# Hot-electron temperature profile of a biased diffusive wire

A titanium bridge joins two large metal pads in a cryogenic circuit. The pads hold both of its ends at 0.6 K, and a bias of 0.4 mV lies across it. How hot do the electrons get in the middle?

The answer follows from one heat balance. A single careless step in that balance gives a smooth, symmetric and wrong temperature profile. This tutorial takes that step first, finds it by an energy audit and then repairs it.

## Premises and conventions

The bridge runs from $x=0$ to $x=L$. The magnitude of the voltage between its ends is $V$, the elementary charge is $e>0$, and $k$ is Boltzmann's constant. The model rests on these premises:

- The metal is in the normal state along the whole bridge, and its electrons have a local temperature $T(x)$.
- The state is steady, and the electrons give no heat to phonons. All heat leaves through the two ends.
- Both ends are at $T_0$, and the full voltage $V$ drops along the bridge.
- Thermoelectric terms are set to zero.
- The cross-section $A$ and the electrical conductivity $\sigma$ are constant. A later section drops this premise.
- The electronic thermal conductivity $\kappa$ obeys the Wiedemann–Franz law with the Sommerfeld value of the Lorenz number. Its conditions are degenerate electrons, elastic scattering and a conductivity that varies slowly with energy on the scale $kT$.

The law reads

$$\kappa = L_0\sigma T,\qquad L_0=\frac{\pi^2k^2}{3e^2}. \tag{1}$$

The Lorenz number is 2.443 × 10⁻⁸ V²/K². Its factor $\pi^2/3$ is the thermal average $\int_{-\infty}^{\infty} z^2 e^z/(1+e^z)^2\,dz$, where $z$ is the electron energy measured from the chemical potential in units of $kT$.

Titanium enters through these premises alone. The temperatures below are therefore those of the model bridge.

## A wrong attempt

**This attempt contains an error, and its result is wrong.**

The electric field has magnitude $V/L$, so the Joule power per unit volume is $\sigma V^2/L^2$. In the steady state, conduction carries this power away:

$$\frac{d}{dx}\left(\kappa\frac{dT}{dx}\right)=-\frac{\sigma V^2}{L^2}. \tag{2}$$

The bridge is anchored at $T_0$, so its thermal conductivity is $L_0\sigma T_0$. This constant comes out of the derivative:

$$L_0\sigma T_0\,\frac{d^2T}{dx^2}=-\frac{\sigma V^2}{L^2}. \tag{3}$$

The conductivity $\sigma$ cancels. Two integrations with $T=T_0$ at both ends give a parabola, labelled $T_w$ here:

$$T_w(x)=T_0+\frac{V^2}{2L_0T_0}\,\frac{x}{L}\left(1-\frac{x}{L}\right). \tag{4}$$

At the centre the product $(x/L)(1-x/L)$ equals $1/4$, so the peak is

$$T_{w,\max}=T_0+\frac{V^2}{8L_0T_0}. \tag{5}$$

For the bridge at 0.6 K and 0.4 mV this gives 1.96 K. **This value is wrong.**

## The symptom: the heat does not add up

Equation (4) passes several quick checks. It returns $T_0$ at both ends, it is symmetric about the centre, and its units are right. It also gives no heating at $V=0$. None of these checks tests how much heat the profile carries.

An energy audit does. Take the piece of the bridge between $x=L/4$ and the centre. The slope $dT_w/dx$ is zero at the centre, so no heat crosses there. All Joule heat made in the piece must leave through the plane at $x=L/4$.

Let $R=L/(\sigma A)$ be the resistance of the bridge. The piece is a quarter of its length, so it produces

$$P_{\text{made}}=\frac{V^2}{4R}. \tag{6}$$

Now compute the heat that flows through the plane, with the Wiedemann–Franz law (1) at the temperature that the attempt itself assigns to the plane. The slope of (4) at $x=L/4$ is $V^2/(4L_0T_0L)$, so

$$P_{\text{out}}=L_0\sigma A\,T_w\frac{dT_w}{dx}=\frac{V^2}{4R}\,\frac{T_w(L/4)}{T_0}. \tag{7}$$

The two powers differ by the factor $T_w(L/4)/T_0$. For the bridge, $T_w(L/4)$ is 1.62 K, and the factor is 2.71. The piece would lose 2.71 times the heat that it receives. A steady state forbids this, so (4) cannot be the solution of (1) and (2).

The audit works at any other plane between the end and the centre as well. At position $x$ the piece up to the centre makes the power $(V^2/R)(1/2-x/L)$, while the profile carries $T_w(x)/T_0$ times as much. The two agree at the end $x=0$, where $T_w=T_0$. At every interior plane with a nonzero heat flow they disagree.

## The faulty line

The faulty line is (3). It takes the thermal conductivity at the ends and applies it to the whole bridge. By (1), $\kappa$ is proportional to the local temperature, and the local temperature is the unknown of the problem.

The product rule shows what was lost. With (1) inserted, the left side of (2) is

$$L_0\sigma\frac{d}{dx}\left(T\frac{dT}{dx}\right)=L_0\sigma\left[T\frac{d^2T}{dx^2}+\left(\frac{dT}{dx}\right)^2\right]. \tag{8}$$

Line (3) replaces the factor $T$ in the first term by $T_0$, and it drops the second term.

The direction of the error follows too. Inside the heated bridge $T>T_0$, so the true thermal conductivity exceeds the value used in (3). The attempt makes the bridge too poor a heat conductor, and it needs steeper temperature slopes to remove the same Joule heat. It therefore overestimates the temperature.

## The mended derivation

Keep $\kappa=L_0\sigma T$ inside the derivative. The product of $T$ and its slope is itself a derivative:

$$T\frac{dT}{dx}=\frac12\frac{d(T^2)}{dx}. \tag{9}$$

With (1) and (9), the heat balance (2) becomes a linear equation for $T^2$:

$$\frac{d^2(T^2)}{dx^2}=-\frac{2V^2}{L_0L^2}. \tag{10}$$

Two integrations give

$$T^2=-\frac{V^2}{L_0}\frac{x^2}{L^2}+c_1x+c_2. \tag{11}$$

The end at $x=0$ requires $c_2=T_0^2$. The end at $x=L$ then requires $c_1=V^2/(L_0L)$. The profile is

$$\boxed{T(x)^2=T_0^2+\frac{V^2}{L_0}\,\frac{x}{L}\left(1-\frac{x}{L}\right)} \tag{12}$$

and its peak, at the centre, is

$$\boxed{T_{\max}=\sqrt{T_0^2+\frac{V^2}{4L_0}}}. \tag{13}$$

The square of the temperature is a parabola, whereas the attempt made the temperature itself a parabola.

The wrong profile (4) lies above the correct profile (12) everywhere between the ends, as the plot of both against $x/L$ shows for end temperatures of 0.6 K and a bias of 0.4 mV. The gap grows from zero at the ends to its largest value at the centre, where the wrong curve reaches 1.96 K and the correct one 1.41 K.

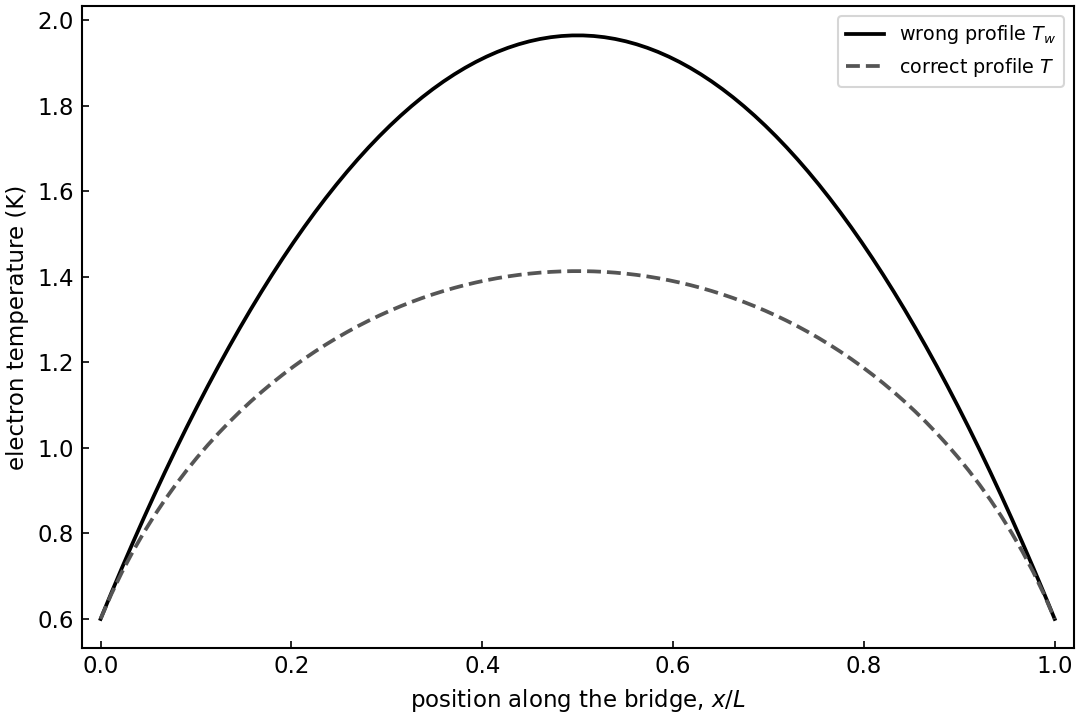

Run the audit again. From (12), $T\,dT/dx=(V^2/L_0L)(1/2-x/L)$. The heat flow through the plane at $x$ is therefore

$$L_0\sigma A\,T\frac{dT}{dx}=\frac{V^2}{R}\left(\frac12-\frac{x}{L}\right), \tag{14}$$

which equals the Joule heat made between that plane and the centre. The books balance at every plane.

## Why the resistance drops out

The peak (13) contains neither $R$ nor the dimensions of the bridge. This holds under weaker premises than those used so far. Let $\sigma$ and $A$ vary along the bridge, and let $\sigma$ depend on temperature as well. The flow of charge and heat is still taken as one-dimensional.

Let a current $I>0$ flow towards $+x$, and let the potential $\phi$ fall from $V$ at $x=0$ to zero at $x=L$. Ohm's law is $I=-\sigma A\,d\phi/dx$. The heat current $Q$ towards $+x$ is then

$$Q=-L_0\sigma A\,T\frac{dT}{dx}=\frac{L_0I}{2}\frac{d(T^2)}{d\phi}. \tag{15}$$

The Joule heat per unit length feeds the heat current, so $dQ/dx=-I\,d\phi/dx$, or $dQ/d\phi=-I$. Insert (15) and divide by $I$:

$$\frac{d^2(T^2)}{d\phi^2}=-\frac{2}{L_0}. \tag{16}$$

With $T=T_0$ at $\phi=0$ and at $\phi=V$, the solution is

$$T^2=T_0^2+\frac{\phi(V-\phi)}{L_0}. \tag{17}$$

The maximum lies where $\phi=V/2$, and its value is again (13). A taper or a change of $\sigma$ moves the hot spot along $x$ if it moves the point of half potential. It leaves the peak temperature as it is. For a uniform bridge $\phi=V(1-x/L)$, and (17) returns to (12).

The statement refers to a fixed voltage. At a fixed current, $V=IR$, and a larger resistance gives a hotter centre.

The resistance also sets the heat delivered to the pads. For an assumed resistance of 40 Ω the total power $V^2/R$ is 4.00 × 10⁻⁹ W. In a uniform bridge, half of it goes to each pad. Doubling $R$ at fixed $V$ halves this power and leaves the peak temperature unchanged.

## The size of the error

For the bridge at 0.6 K and 0.4 mV, the results are:

- wrong peak from (5): 1.96 K
- correct peak from (13): 1.41 K
- excess of the wrong peak: 0.551 K, or 39.0 % of the correct peak temperature

The comparison is harsher for the rise above $T_0$. Equation (13) gives $V^2/(4L_0)=T_{\max}^2-T_0^2$. Inserted into (5), this yields

$$\frac{T_{w,\max}-T_0}{T_{\max}-T_0}=\frac{T_{\max}+T_0}{2T_0}. \tag{18}$$

The attempt overstates the rise by a factor of 1.68.

The error depends on bias and end temperature through one dimensionless number:

$$y=\frac{V^2}{4L_0T_0^2},\qquad \frac{T_{w,\max}}{T_{\max}}=\frac{1+y/2}{\sqrt{1+y}}. \tag{19}$$

Since $(1+y/2)^2=1+y+y^2/4$, this ratio exceeds 1 for every nonzero bias. The table gives the peaks at an end temperature of 0.6 K.

| Bias (mV) | Wrong peak (K) | Correct peak (K) | Wrong / correct |
|---:|---:|---:|---:|
| 0.1 | 0.685 | 0.680 | 1.008 |
| 0.2 | 0.941 | 0.877 | 1.073 |
| 0.4 | 1.96 | 1.41 | 1.390 |
| 0.8 | 6.06 | 2.63 | 2.305 |

An expansion of (13) for small bias shows why a test at low voltage can miss the slip:

$$T_{\max}=T_0+\frac{V^2}{8L_0T_0}-\frac{V^4}{128L_0^2T_0^3}+\dots \tag{20}$$

The first two terms are the wrong result (5). The error starts at the fourth power of the voltage.

To find the bias at which the wrong peak is too high by a fraction $\varepsilon$, set the ratio in (19) to $1+\varepsilon$ and square it. With $\delta=\varepsilon(2+\varepsilon)$ this gives $y^2-4\delta y-4\delta=0$, whose positive root is

$$y=2\delta+2\sqrt{\delta^2+\delta},\qquad V=2T_0\sqrt{L_0\,y}. \tag{21}$$

For an error of 5 % at 0.6 K, the bias is 0.176 mV.

## Three consequences for a circuit

**Colder pads.** Differentiating (13) at fixed voltage gives $dT_{\max}/dT_0=T_0/T_{\max}$, which is positive. Colder pads mean a colder centre. The wrong formula (5) reverses this trend when

$$T_0<\frac{V}{\sqrt{8L_0}}. \tag{22}$$

At 0.4 mV this boundary is 0.905 K, which lies above the end temperature of 0.6 K. In this setting the wrong formula predicts that colder pads make the centre hotter, and it diverges as $T_0\to0$. The correct peak instead approaches $V/(2\sqrt{L_0})=\sqrt3\,eV/(2\pi k)$. At 0.4 mV this limit is 1.28 K.

**Bias budget.** Suppose that the peak may not exceed $T_c$. Solving (13) for the voltage gives

$$V_c=2\sqrt{L_0\,(T_c^2-T_0^2)}. \tag{23}$$

For a ceiling of 0.8 K the budget is 0.165 mV. Solving the wrong formula (5) gives $\sqrt{8L_0T_0(T_c-T_0)}$, or 0.153 mV. The ratio of the wrong budget to the correct one is $\sqrt{2T_0/(T_c+T_0)}$, which is below 1 for $T_c>T_0$. The slip gives away usable bias.

**Noise reading.** Treat each slice of the bridge as an independent source of Johnson noise at its local temperature, at frequencies $f$ with $hf\ll kT$. The voltage noise of the uniform bridge is then $4kR\bar T$ per unit bandwidth, where $\bar T$ is the average of $T(x)$ over the length. Integrating the square root of (12) gives

$$\bar T=\frac{T_0}{2}+\frac{\sqrt{L_0}\,T_{\max}^2}{V}\arcsin\frac{V}{2\sqrt{L_0}\,T_{\max}}. \tag{24}$$

For the bridge, $\bar T$ is 1.18 K. The average of the wrong profile (4) is $T_0+V^2/(12L_0T_0)$, or 1.51 K. The slip thus corrupts the predicted noise as well as the predicted peak.

## Can a better constant rescue the shortcut?

Replace $T_0$ in the conductivity of (3) by some other constant $T_*$. The peak becomes $T_0+V^2/(8L_0T_*)$. It matches (13) if

$$T_*=\frac{T_0+T_{\max}}{2}, \tag{25}$$

because $V^2/(4L_0)=(T_{\max}-T_0)(T_{\max}+T_0)$. This choice needs the answer $T_{\max}$ in advance, and it repairs the peak without repairing the profile. At $x=L/4$ the constant-conductivity parabola gives $T_0/4+3T_{\max}/4$, which is 1.21 K for the bridge. The correct profile gives $\sqrt{T_0^2/4+3T_{\max}^2/4}$, which is 1.26 K.

The safe procedure is to insert $\kappa=L_0\sigma T$ before integrating and to solve for $T^2$. An audit of the heat at every plane, as in (14), together with the end temperatures, then confirms the profile, because integrating (14) from $T=T_0$ at $x=0$ returns (12).